\section*{Model and result}

An inductive lamp is modelled as a vessel of volume $V$ and wall area $A$, filled with mercury vapour of fixed density. It holds a quasineutral plasma of mean electron density $n$, whose electrons absorb the power $P$. The electrons, of mass $m$, are Maxwellian with a uniform temperature $T$. The ions are cold, singly charged and of mass $M$. Temperatures and energies per particle are written in volts, so the mean electron energy is $3eT/2$, with $e$ the elementary charge. The sheaths are thin and carry no radio-frequency voltage, and the stored energy is taken to be the thermal energy of the electrons.

Electron--ion pairs are created by single-step ionisation of ground-state atoms. They are lost at the wall, the ions entering the sheath at the Bohm speed. The two frequencies per electron are taken as
\begin{equation}
\nu_i(T)=\nu_0\exp(-E_a/T),\qquad
\nu_L(T)=\frac{hA}{V}\sqrt{\frac{eT}{M}} .
\label{eq:rates}
\end{equation}
The prefactor $\nu_0$, the activation energy $E_a$ and the ratio $h$ of sheath-edge density to mean density are constants. The collisional cost $E_c$ is the energy that the electrons lose in all collisions with atoms, per ion created. It is taken to be constant in both derivations.

The wall floats. Equating the electron flux to the Bohm flux,
$\sqrt{eT/2\pi m}\,\exp(-\phi/T)=\sqrt{eT/M}$, gives the sheath potential $\phi=(T/2)\ln(M/2\pi m)$. An escaping electron brings the flux-averaged energy $2T$ to the wall, and an ion brings $T/2+\phi$. The wall energy $E_w$ and the total energy $E_T$ per pair are therefore
\begin{equation}
E_w=wT,\qquad w=\frac52+\frac12\ln\frac{M}{2\pi m},\qquad E_T=E_c+E_w ,
\label{eq:wall}
\end{equation}
where $w>3/2$ because $M>2\pi m$. With $p=P/(eV)$, the balances of particles and of energy read
\begin{equation}
\frac{dn}{dt}=(\nu_i-\nu_L)\,n ,
\label{eq:particle}
\end{equation}
\begin{equation}
\frac{d}{dt}\left(\frac32 nT\right)=p-E_c\nu_i n-E_w\nu_L n .
\label{eq:energy}
\end{equation}

A steady state requires $\nu_i=\nu_L$. The ratio $\nu_i/\nu_L$ has the logarithmic slope $E_a/T-1/2$ and so increases for $T<2E_a$. We suppose that it passes through unity in this range, at $T=T_f$, and write $\nu=\nu_L(T_f)$. The temperature $T_f$ does not depend on the power. Equation~\eqref{eq:energy} then fixes the steady density,
\begin{equation}
n_f=\frac{P}{eV\nu E_T},
\label{eq:nf}
\end{equation}
where $E_T$ denotes, here and below, its value at $T_f$.

The lamp runs steadily at a power $P_0>0$ until $t=0$, when the absorbed power is stepped to the constant value $P>P_0$. The initial state is thus $T=T_f$ and $n=n_0=n_fP_0/P$. We use the abbreviations
\begin{equation}
s=\frac{E_a}{T_f},\qquad c=\frac{E_c}{T_f},\qquad
\gamma=\frac{c+w}{c+3/2},
\label{eq:abbrev}
\end{equation}
in terms of which $\nu_i=\nu\exp[s(1-T_f/T)]$. The \emph{steep limit} means $s\to\infty$ with $T_f$, $\nu$, $E_c$, $w$ and $n_0/n_f$ held fixed. It is to be shown that in this limit, after the temperature transient,
\begin{equation}
n(t)=n_f+(n_0-n_f)\exp(-gt),\qquad
g=\gamma\nu=\frac{\nu E_T}{E_c+3T_f/2}.
\label{eq:result}
\end{equation}
Since $\gamma$ is the mean of $1$ and $2w/3$ with the positive weights $c$ and $3/2$,
\begin{equation}
1<\gamma<\frac{2w}{3}.
\label{eq:gamma}
\end{equation}
The rise described by \eqref{eq:result} is therefore faster than the loss frequency $\nu$.

\section*{First derivation: an energy variable and two bounds}

The method is to eliminate the ionisation frequency, integrate the remaining equation, and enclose its solution between two functions with a common limit.

\paragraph{Step 1. Elimination of the ionisation frequency.}
Multiply \eqref{eq:particle} by the constant $E_c$ and add \eqref{eq:energy}. The terms $E_c\nu_i n$ cancel, leaving
\begin{equation}
\frac{d}{dt}\left[\left(E_c+\frac32T\right)n\right]=p-(E_c+wT)\,\nu_L n .
\label{eq:sum}
\end{equation}
The quantity $U=(E_c+3T/2)\,n$ is the energy per unit volume, divided by $e$, that is needed to create the existing pairs and to heat their electrons. In terms of it,
\begin{equation}
\frac{dU}{dt}=p-\Gamma(T)\,U,\qquad
\Gamma(T)=\nu_L(T)\,\frac{E_c+wT}{E_c+3T/2}.
\label{eq:U}
\end{equation}
No term has been dropped, and $\Gamma(T_f)=g$. The fraction in $\Gamma$ has the derivative $E_c(w-3/2)/(E_c+3T/2)^2>0$, and $\nu_L$ increases with $T$, so $\Gamma$ is an increasing function.

\paragraph{Step 2. Integration.}
Let $G(t)=\int_0^t\Gamma(T(t'))\,dt'$. The integrating factor $\exp G$ gives
\begin{equation}
U(t)=U_0\exp[-G(t)]+p\int_0^t\exp[-G(t)+G(t')]\,dt' ,
\label{eq:Uint}
\end{equation}
with $U_0=(E_c+3T_f/2)\,n_0$. For a constant rate $\Gamma_0$ this becomes
\begin{equation}
W(t;\Gamma_0)=\frac{p}{\Gamma_0}+\left(U_0-\frac{p}{\Gamma_0}\right)\exp(-\Gamma_0t).
\label{eq:W}
\end{equation}
Both terms of \eqref{eq:Uint} are positive and decrease when $\Gamma$ is raised over any part of the interval. Bounds on the temperature therefore give bounds on $U$.

\paragraph{Step 3. Confinement of the temperature.}
Expand the derivative in \eqref{eq:energy}, insert \eqref{eq:particle} and divide by $n$:
\begin{equation}
\frac32\frac{dT}{dt}=\frac pn-\left(E_c+\frac32T\right)\nu_i-\left(w-\frac32\right)T\nu_L .
\label{eq:T}
\end{equation}
The two subtracted terms are positive and increase with $T$. Define a number $r>1$ and a temperature $T_m>T_f$ by
\begin{equation}
r=1+\gamma\left(\frac{n_f}{n_0}-1\right),\qquad
T_m=\frac{T_f}{1-(\ln r)/s},
\label{eq:Tm}
\end{equation}
so that $\nu_i(T_m)=r\nu$. We take $s>\ln r+1/2$, which ensures $T_m<2E_a$. As long as $n<n_f$, the temperature cannot leave the band $T_f\le T\le T_m$, for three reasons.

First, at the lower edge $T=T_f$ the right side of \eqref{eq:T} equals $p/n-\nu E_T=p\,(1/n-1/n_f)$, which is positive. Second, within the band $\nu_i\ge\nu_L$, so the density does not decrease and $n\ge n_0$. Third, at the upper edge $T=T_m$ the two subtracted terms together exceed
\begin{equation}
\left(E_c+\frac32T_f\right)r\nu+\left(w-\frac32\right)T_f\nu
=\nu E_T\,\frac{n_f}{n_0}=\frac{p}{n_0}\ge\frac pn ,
\end{equation}
so $dT/dt$ is negative there.

\paragraph{Step 4. The bounds and their limit.}
Within the band $g\le\Gamma\le g_m$, where $g_m=\Gamma(T_m)$. By Step 2, $U$ lies between $W(t;g_m)$ and $W(t;g)$. Dividing by $E_c+3T/2$ gives
\begin{equation}
\frac{W(t;g_m)}{E_c+3T_m/2}\le n(t)\le\frac{W(t;g)}{E_c+3T_f/2}.
\label{eq:bounds}
\end{equation}
From \eqref{eq:nf}, $p/g=(E_c+3T_f/2)\,n_f$, so the upper bound is
\begin{equation}
\frac{W(t;g)}{E_c+3T_f/2}=n_f+(n_0-n_f)\exp(-gt).
\end{equation}
This stays below $n_f$ at every finite time. The condition $n<n_f$ of Step 3 is thus maintained, and \eqref{eq:bounds} holds for all $t\ge0$.

In the steep limit $r$ is fixed, so $T_m\to T_f$ and $g_m\to g$. The lower bound tends to the upper one, and the density tends to \eqref{eq:result}. This completes the first derivation.

\paragraph{Consequence for the creation rate.}
For the density \eqref{eq:result}, pairs are created at the rate
\begin{equation}
\frac{dn}{dt}+\nu n=\frac{p-(w-3/2)\,T_f\,\nu n}{E_c+3T_f/2}.
\label{eq:source}
\end{equation}
A constant source would give relaxation at the rate $\nu$. Here each lost pair removes $wT_f$, which is more than its thermal share $3T_f/2$, and the difference is taken from the power available for ionisation. The source consequently falls as $n$ grows, and its slope supplies the excess rate $g-\nu=\nu(w-3/2)/(c+3/2)$.

\section*{Second derivation: normal modes of the two balances}

The method is to keep density and temperature as separate unknowns, linearise about the final state, and find both relaxation rates from a characteristic equation.

\paragraph{Step 1. Linearisation.}
Put $n=n_f(1+x)$, $T=T_f(1+y)$ and $\tau=\nu t$, and let a prime denote $d/d\tau$. The step in power is taken to be small, so that $x_0=n_0/n_f-1$ satisfies $|x_0|\ll1$. To first order in $y$,
\begin{equation}
\nu_i=\nu(1+sy),\qquad \nu_L=\nu\left(1+\frac y2\right),\qquad
E_w\nu_L=wT_f\nu\left(1+\frac{3y}{2}\right).
\end{equation}
Divide \eqref{eq:particle} by $\nu n_f$ and \eqref{eq:energy} by $\nu n_fT_f$, and use $p=(c+w)\,\nu n_fT_f$. The terms of order zero cancel, and those of first order are
\begin{equation}
x'=\left(s-\frac12\right)y,\qquad
\frac32(x'+y')=-(c+w)\,x-\left(cs+\frac32w\right)y .
\end{equation}
Inserting the first equation into the second gives
\begin{equation}
\begin{pmatrix}x'\\ y'\end{pmatrix}
=\begin{pmatrix}0&a\\ -b&-D\end{pmatrix}
\begin{pmatrix}x\\ y\end{pmatrix},
\label{eq:matrix}
\end{equation}
with the positive coefficients
\begin{equation}
a=s-\frac12,\qquad b=\frac23(c+w),\qquad
D=s\left(\frac{2c}{3}+1\right)+w-\frac12 .
\label{eq:coeff}
\end{equation}

\paragraph{Step 2. The two rates.}
A solution proportional to $\exp(-\lambda\tau)$ exists when
\begin{equation}
f(\lambda)=\lambda^2-D\lambda+ab=0 .
\label{eq:char}
\end{equation}
To locate the roots, evaluate $f$ at $\gamma$. Because $b=\gamma(2c/3+1)$, the terms containing $s$ cancel:
\begin{equation}
f(\gamma)=-\gamma\left(w+\frac c3-\gamma\right).
\label{eq:fgamma}
\end{equation}
This is negative by \eqref{eq:gamma}. The roots are therefore real and distinct, with $\lambda_-<\gamma<\lambda_+$. Their sum $D$ and product $ab$ are positive, so both modes decay. The rates are
\begin{equation}
\lambda_-=\frac{2ab}{D+\sqrt{D^2-4ab}},\qquad \lambda_+=D-\lambda_- .
\label{eq:roots}
\end{equation}

\paragraph{Step 3. Response to the step.}
The initial conditions are $x=x_0$ and $y=0$, the second of which implies $x'=0$. They fix the amplitudes of the two modes:
\begin{equation}
x=x_0\,\frac{\lambda_+\exp(-\lambda_-\tau)-\lambda_-\exp(-\lambda_+\tau)}{\lambda_+-\lambda_-}.
\label{eq:x}
\end{equation}
Then $y=x'/a$, together with $\lambda_+\lambda_-=ab$, gives
\begin{equation}
y=-x_0\,b\,\frac{\exp(-\lambda_-\tau)-\exp(-\lambda_+\tau)}{\lambda_+-\lambda_-}.
\label{eq:y}
\end{equation}
Since $x_0<0$, the temperature rises above $T_f$ and then returns to it. The fast mode is the temperature transient, with the time constant $1/(\lambda_+\nu)$. When it has decayed, density and temperature relax together at the rate $\lambda_-\nu$.

\paragraph{Step 4. The steep limit.}
As $s\to\infty$, both $ab$ and $D$ grow linearly with $s$, so $ab/D^2\to0$. Equation~\eqref{eq:roots} gives
\begin{equation}
\lambda_-\to\lim_{s\to\infty}\frac{ab}{D}
=\frac{\frac23(c+w)}{\frac23c+1}=\gamma,\qquad
\frac{\lambda_+}{s}\to\frac{2c}{3}+1 .
\label{eq:limit}
\end{equation}
The duration of the transient tends to zero. In \eqref{eq:x} the amplitude of the fast mode tends to zero and that of the slow mode to $x_0$, so $x\to x_0\exp(-\gamma\tau)$. Restoring $n=n_f(1+x)$ and $\tau=\nu t$ yields
\begin{equation}
n(t)=n_f+(n_0-n_f)\exp\left(-\frac{\nu E_T}{E_c+3T_f/2}\,t\right),
\end{equation}
which is \eqref{eq:result}.

The expansion of $\nu_i$ in Step 1 requires $s|y|\ll1$. By \eqref{eq:y}, $s|y|$ is at most $sb|x_0|/(\lambda_+-\lambda_-)$, which tends to $\gamma|x_0|$. A small step thus remains within the linear range as $s$ grows. The temperature excursion vanishes in the limit, while the change $\nu sy$ of the ionisation frequency stays finite and drives the rise.

\section*{What each route assumes}

\paragraph{Premises common to both.}
Both routes start from the balances \eqref{eq:particle} and \eqref{eq:energy}, with constant absorbed power, vapour density and edge-to-mean density ratio. Both take the wall energy $wT$ with $w>3/2$, and both reach \eqref{eq:result} through the steep limit. That limit treats $E_a$ as a measure of steepness that can be varied independently of $E_c$. If $E_a$ is identified with the ionisation energy, which is part of $E_c$, then $s\le c$. For such a vapour $s$ is finite, and \eqref{eq:bounds} and \eqref{eq:roots} measure the departure from \eqref{eq:result}.

\paragraph{Premises of the first route.}
The cost $E_c$ must be constant over the whole temperature band, since it is moved inside the time derivative in \eqref{eq:sum}. The confinement argument uses the increase of $\nu_i$, $\nu_L$ and their ratio across that band. The step in power may have any fixed size with $n_0>0$; the bounds close as $(\ln r)/s\to0$.

The initial temperature may also lie anywhere in the band, because $U_0$ then has the same limit. For another way of switching on, $t$ is accordingly counted from a moment at which $n<n_f$ and the temperature has entered the band, and $n_0$ is the density at that moment. This route supplies no time constant for the transient.

\paragraph{Premises of the second route.}
The step must be small, with $\gamma|x_0|\ll1$. The rate laws enter through their values and logarithmic slopes at $T_f$, so their form at other temperatures is not needed. In return for the restriction on amplitude, the route gives the time constant of the transient and the slow rate at finite $s$. Since $f(\gamma)=(\gamma-\lambda_-)(\gamma-\lambda_+)$, equation~\eqref{eq:fgamma} gives
\begin{equation}
\gamma-\lambda_-=\frac{\gamma\,(w+c/3-\gamma)}{\lambda_+-\gamma}>0 .
\label{eq:defect}
\end{equation}
The slow rate at finite $s$ is thus below $g$. It exceeds $\nu$ when $f(1)>0$, because $1<\lambda_+$. From \eqref{eq:coeff} and \eqref{eq:char},
\begin{equation}
f(1)=\left(\frac{2w}{3}-1\right)(s-s_c),\qquad
s_c=\frac{2c+8w-9}{4w-6}.
\label{eq:sc}
\end{equation}
At finite steepness, the statement that the rise is faster than the loss frequency therefore carries the condition $s>s_c$.

The second route can also dispense with a constant cost. Let $d\ln E_c/d\ln T=-\kappa s$ at $T_f$, with $\kappa<1$, and let $E_c$ stand for the value at $T_f$. The product $E_c\nu_i$ then has the logarithmic slope $(1-\kappa)s$. The coefficients $a$ and $b$ are unchanged, and $D$ is reduced by $2c\kappa s/3$. The steep limit at fixed $\kappa$ gives the slow rate
\begin{equation}
g_\kappa=\frac{\nu E_T}{(1-\kappa)E_c+3T_f/2}.
\label{eq:gkappa}
\end{equation}
The denominator contains the marginal cost $d(E_c\nu_i)/d\nu_i=(1-\kappa)E_c$. Equation~\eqref{eq:result} is the case $\kappa=0$: the relative change of $E_c$ must vanish in comparison with that of $\nu_i$.

\paragraph{The premises applied to a model lamp.}
Take a spherical bulb of radius $3$~cm, ions of mass $200.6$~amu, and a step from $10$~W to $20$~W. The assumed model parameters are $h=0.2$, $\nu_0=5.0 \times 10^{7}\ \mathrm{s^{-1}}$, $E_a=10$~V and $E_c=30$~V, and the following results belong to this model.

The steady state has $T_f=1.24$~V, so that $s=8.08$ and $c=24.3$. With $w=7.99$, the total energy per pair is $E_T=39.9$~V and the final density is $n_f=1.79 \times 10^{18}\ \mathrm{m^{-3}}$. Equation~\eqref{eq:result} gives $\gamma=1.25$ and the rise time $1/g=51.8\ \mu\mathrm{s}$, against a loss time $1/\nu=64.8\ \mu\mathrm{s}$.

The first route confines the temperature below $T_m=1.38$~V. At $t=1/g$ it places $n/n_f$ between $0.778$ and $0.816$, the upper value being that of \eqref{eq:result}.

The second route, applied to a small step ending at the same power, gives a transient with the time constant $0.447\ \mu\mathrm{s}$ and a slow rate $\lambda_-=1.12$ in units of $\nu$. Here $s$ exceeds $s_c=3.99$, and the slow rate lies between $\nu$ and $g$. If the cost instead falls with temperature, with an assumed $\kappa=0.3$, the slow rate becomes $1.54\,\nu$ at the same $s$, and its steep limit \eqref{eq:gkappa} is $1.74\,\nu$.

The slow rate rises with the steepness and approaches its steep limit from below, as the figure shows for a constant cost and for a falling cost with $\kappa=0.3$, both at fixed $c=24.3$ and $w=7.99$. At constant cost it crosses the loss frequency at $s_c=3.99$, and for smaller $s$ the density relaxes more slowly than at the rate $\nu$. The points mark the model lamp, $s=8.08$, where both rates exceed $\nu$ but still fall short of their limits.

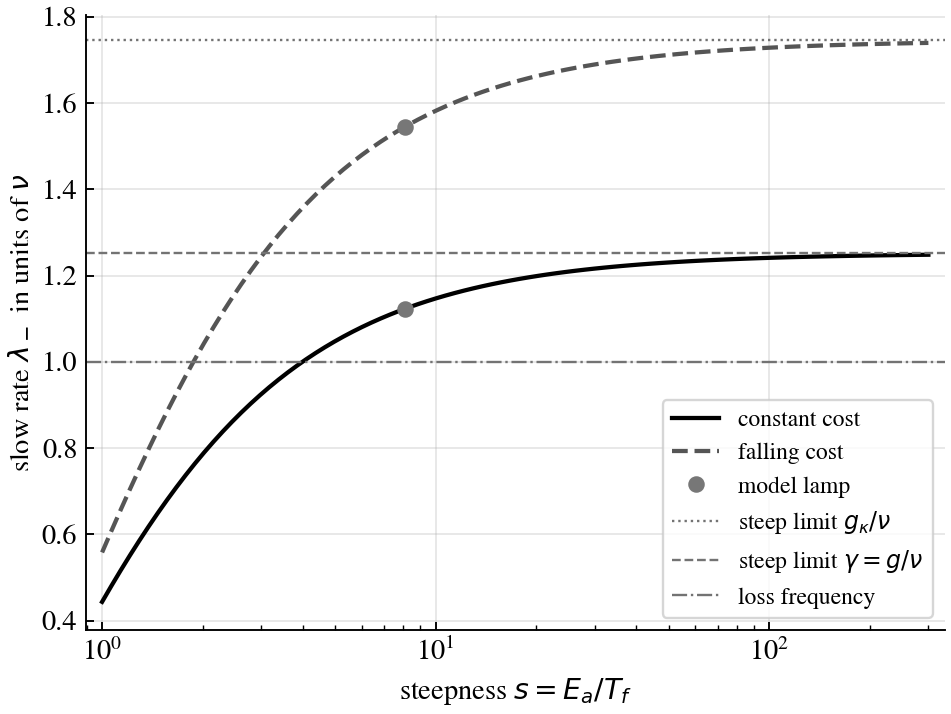

